# Meniscus height at a thin germanium neck

**Problem.** A cylindrical neck of diameter $D=2$ mm is pulled from a wide bath. The system is a model germanium melt with assumed surface tension $\gamma=0.6$ N/m, assumed density $\rho_l=5600$ kg/m³ and an assumed meniscus angle $\alpha=10$° at the neck. Take $g=9.81$ m/s².

1. Find the height $h$ of the neck's lower edge above the flat bath, to leading order in small $R/l$, where $R=D/2$ and $l=\sqrt{\gamma/(\rho_l g)}$.
2. Find how $h$ responds to a small change of $R$ at fixed $\alpha$.
3. Estimate how well the premise $R\ll l$ is met.

**Conventions and premises.** The height $z(r)$ is measured upward from the flat bath, which extends to $r\to\infty$. The angle $\alpha$ is measured from the vertical, with $0\le\alpha<90°$, and the surface runs outward as it descends. The melt is static, the shape is axisymmetric, $\gamma$ is uniform and the gas density is set to zero.

## Solution, with the gaps filled

**Margin: which quantity passes from one region to the other?**
Let $\psi$ be the downward slope angle from the horizontal, so $\tan\psi=-dz/dr$. The pressure just below the raised surface is lower than the gas pressure by $\rho_l g z$. The Young–Laplace equation then reads

$$\frac{d}{dr}(r\sin\psi)=-\frac{r z}{l^2}.$$

At the neck $\psi=90°-\alpha$, so $r\sin\psi$ starts at

$$c=R\cos\alpha .$$

This length, multiplied by $2\pi\gamma$, is the vertical pull of the surface on the neck.

**Margin: why is gravity absent near the neck?**
For $r$ of order $R$, the right side changes $r\sin\psi$ by an amount of order $R^2h/l^2$. Relative to $c$ this vanishes as $R/l\to0$, because $h/R$ grows only logarithmically, as the result below confirms. Hence $r\sin\psi=c$ at leading order, and

$$\frac{dz}{dr}=-\frac{c}{\sqrt{r^2-c^2}},\qquad z=h-c\left[\operatorname{arcosh}\frac rc-\operatorname{arcosh}\frac Rc\right].$$

**Margin: where does $1+\sin\alpha$ come from?**
It comes from the lower limit of the integral:

$$\operatorname{arcosh}\frac{1}{\cos\alpha}=\ln\frac{1+\sin\alpha}{\cos\alpha}.$$

For $r\gg R$, $\operatorname{arcosh}(r/c)\to\ln(2r/c)$. The factors $\cos\alpha$ cancel inside the logarithm, which leaves

$$z\to h-c\ln\frac{2r}{R(1+\sin\alpha)}.$$

**Margin: why can the outer equation be linear?**
For $r\gg R$ the slope is at most of order $c/r\ll1$, so $\sin\psi\approx-dz/dr$ and

$$\frac1r\frac{d}{dr}\left(r\frac{dz}{dr}\right)=\frac{z}{l^2}.$$

The solution that decays towards the flat bath is $z=A\,K_0(r/l)$. For $r\ll l$ it gives $-r\,dz/dr\to A$. The inner region delivers $c$ for the same quantity, so $A=c$.

**Margin: where does Euler's constant enter?**
It enters through the small-argument form of $K_0$. With $\gamma_E=0.5772$,

$$z\to c\left[\ln\frac{2l}{r}-\gamma_E\right]\qquad(r\ll l).$$

In the overlap $R\ll r\ll l$ both forms describe the same surface. Equating them cancels $r$:

$$\boxed{h=R\cos\alpha\left[\ln\frac{4l}{R(1+\sin\alpha)}-\gamma_E\right]}$$

The factor 4 is the product of a 2 from the inner region and a 2 from the outer one.

**Part 1: numbers.** The capillary length is

$$l=\sqrt{\frac{0.6\ \text{N/m}}{(5600\ \text{kg/m}^3)(9.81\ \text{m/s}^2)}}=3.30\ \text{mm}.$$

With $R=1$ mm, $\cos\alpha=0.985$ and $\sin\alpha=0.174$, the square bracket is

$$\Lambda=\ln\frac{4(3.30\ \text{mm})}{(1\ \text{mm})(1+0.174)}-0.5772=1.84.$$

Therefore

$$h=(1\ \text{mm})(0.985)(1.84)=1.82\ \text{mm}.$$

**Part 2: the radius appears twice.**
Differentiating both the prefactor and the logarithm at fixed $\alpha$ gives

$$\frac{dh}{dR}=\cos\alpha\,(\Lambda-1)=0.832\ \text{mm/mm}.$$

Treating the logarithm as constant would give $h/R=1.82$ mm/mm instead. In this model a slightly wider neck at the same angle has a higher meniscus.

The plot below shows the leading-order height against $R$ at fixed $\alpha=10$° and $l=3.30$ mm, with its tangent at $R=1$ mm and the line obtained by holding the logarithm at its value there. All three meet at that radius, but the constant-logarithm line is too steep: it lies below the leading-order curve for thinner necks and above it for wider ones.

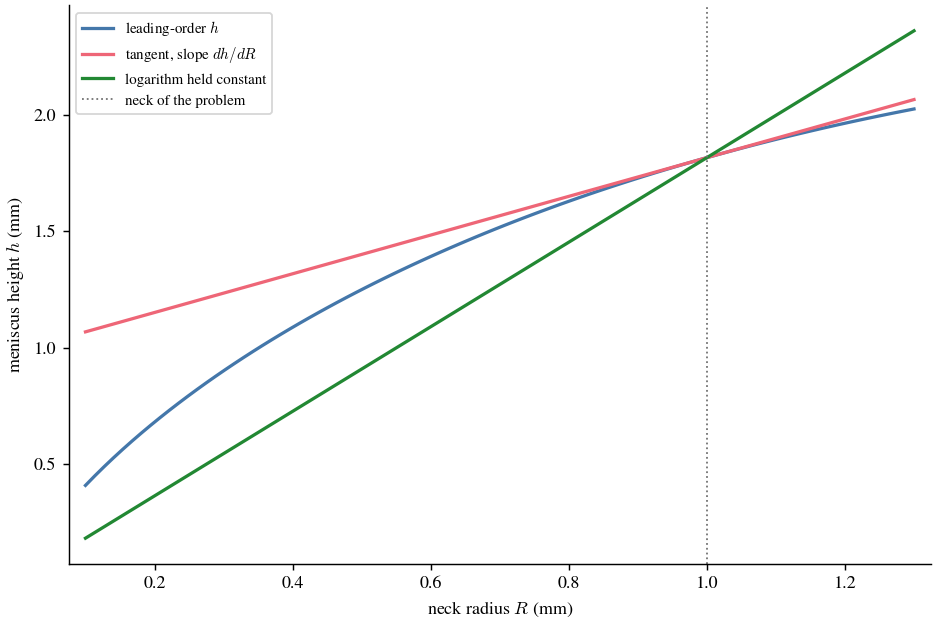

**Part 3: what does "much smaller" mean here?**
The ratio is $R/l=0.303$. To judge it, integrate the full balance from $R$ to $2R$. Since the surface falls outward, $z\le h$, and the fraction of $c$ lost over this interval is at most

$$\frac{h}{c\,l^2}\int_R^{2R}r\,dr=\frac{3R^2h}{2l^2c}.$$

With the leading-order $h$ inserted, this is $\tfrac32\Lambda(R/l)^2=25.3$ %. The inner solution sets this loss to zero, so the premise is met only loosely at this diameter.

**Answer.** For the model melt, $l=3.30$ mm, the leading-order estimate is $h=1.82$ mm, and $dh/dR=0.832$ mm/mm.